# Noise folding in a sampler that does not settle completely

A capacitor $C$ is charged through a switch of resistance $R$ and sampled at rate $f_s$. With complete settling, the thermal noise of the samples has the one-sided density

$$S_0=\frac{2kT}{Cf_s}=\frac{4kTR}{2RCf_s},\qquad 0\le f\le f_s/2,$$

where $k$ is Boltzmann's constant and $T$ the temperature. We now drop the assumption of complete settling.

## Model

The switch is a linear resistor for a track time $t_\mathrm{on}$ in each period and an open circuit otherwise. It switches instantly and injects no charge. The capacitor neither leaks nor is reset, and the signal source is ideal and set to zero. The resistor's noise voltage $u(t)$ is white with one-sided density $4kTR$, so $\langle u(t)u(t')\rangle=2kTR\,\delta(t-t')$. Sampled densities refer to the sequence of samples in the steady state.

## Where the assumption enters

During tracking, the capacitor voltage obeys $\tau\dot v+v=u$, with $\tau=RC$. Integrating over one track window links successive samples:

$$v_n=a\,v_{n-1}+w_n,\qquad a=e^{-t_\mathrm{on}/\tau},$$

$$w_n=\frac1\tau\int_0^{t_\mathrm{on}}e^{-(t_\mathrm{on}-t)/\tau}\,u(t)\,dt,$$

with $t$ counted from the start of window $n$. The windows do not overlap, so the $w_n$ are mutually uncorrelated, with variance

$$\langle w_n^2\rangle=\frac{2kTR}{\tau^2}\int_0^{t_\mathrm{on}}e^{-2(t_\mathrm{on}-t)/\tau}\,dt=\frac{kT}{C}(1-a^2).$$

The steady-state sample variance satisfies $\sigma^2=a^2\sigma^2+\langle w_n^2\rangle$, giving $\sigma^2=kT/C$ for any positive track time. Iterating the recursion gives $\langle v_nv_{n+m}\rangle=\sigma^2a^{|m|}$.

Complete settling means setting $a=0$. The samples are then uncorrelated, and $kT/C$ spreads evenly over a band $f_s/2$, which yields $S_0$.

## The first correction

Keep $a$ and write $\theta=2\pi f/f_s$. The Wiener–Khinchin theorem gives two geometric series:

$$S(f)=\frac{2\sigma^2}{f_s}\sum_{m=-\infty}^{\infty}a^{|m|}e^{-jm\theta}=S_0\,\frac{1-a^2}{1-2a\cos\theta+a^2}.$$

To first order in $a$,

$$\boxed{S(f)\approx S_0\left[1+2e^{-t_\mathrm{on}/RC}\cos\frac{2\pi f}{f_s}\right]}$$

The omitted terms in the bracket are $2a^m\cos m\theta$ with $m\ge2$, whose sum is at most $2a^2/(1-a)$ in magnitude. Every cosine integrates to zero between $0$ and $f_s/2$. Incomplete settling therefore moves noise toward low frequencies while preserving the total $kT/C$.

The full density falls from $S_0(1+a)/(1-a)$ at zero frequency to $S_0(1-a)/(1+a)$ at $f_s/2$. Its largest relative departure from $S_0$ is thus

$$\Delta=\frac{S(0)}{S_0}-1=\frac{2a}{1-a}.$$

## Size of the correction

Take $C$ = 1 pF, $R$ = 100 Ω and $f_s$ = 100 MS/s, at an assumed temperature of 300 K. Then $\tau$ = 100 ps and $\sigma$ = 64.4 µV. The density $S_0$ is 8.28 × 10⁻¹⁷ V²/Hz, or 50 times the unsampled $4kTR$.

The first row below uses an assumed duty cycle $t_\mathrm{on}f_s$ of 0.5; the others use assumed shorter windows.

| $t_\mathrm{on}$ (ps) | $t_\mathrm{on}/\tau$ | First correction at $f=0$, $2a$ | Full departure, $\Delta$ |
|---|---|---|---|
| 5000 | 50 | 3.86 × 10⁻²² | 3.86 × 10⁻²² |
| 500 | 5 | 0.0135 | 0.0136 |
| 200 | 2 | 0.271 | 0.313 |

At the assumed duty cycle, the model's relative correction of 3.9 × 10⁻²² is negligible. Solving $\Delta\le\varepsilon$ for a chosen tolerance $\varepsilon$ gives

$$t_\mathrm{on}\ge RC\,\ln\left(1+\frac{2}{\varepsilon}\right).$$

Keeping the density within 1% of $S_0$ across the band takes 5.30 time constants, a track time of at least 530 ps in this sampler.

The plot below shows $S(f)/S_0$ from zero to $f_s/2$ for the two shorter windows, with $\tau$ = 100 ps and $f_s$ = 100 MS/s. At $t_\mathrm{on}$ = 500 ps the density stays within 1.4% of $S_0$, while at 200 ps noise has clearly moved toward low frequencies, and the density falls from 1.31$\,S_0$ to 0.76$\,S_0$ across the band. The first-order formula, drawn for the shorter window, follows this shape but lies below the full density at both ends of the band.

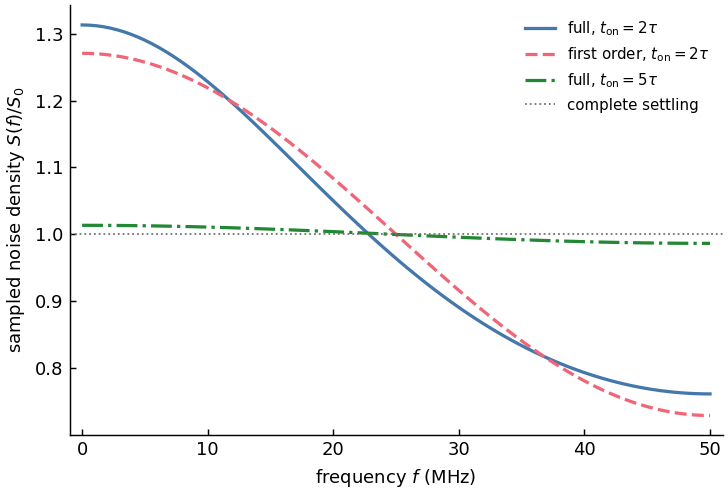

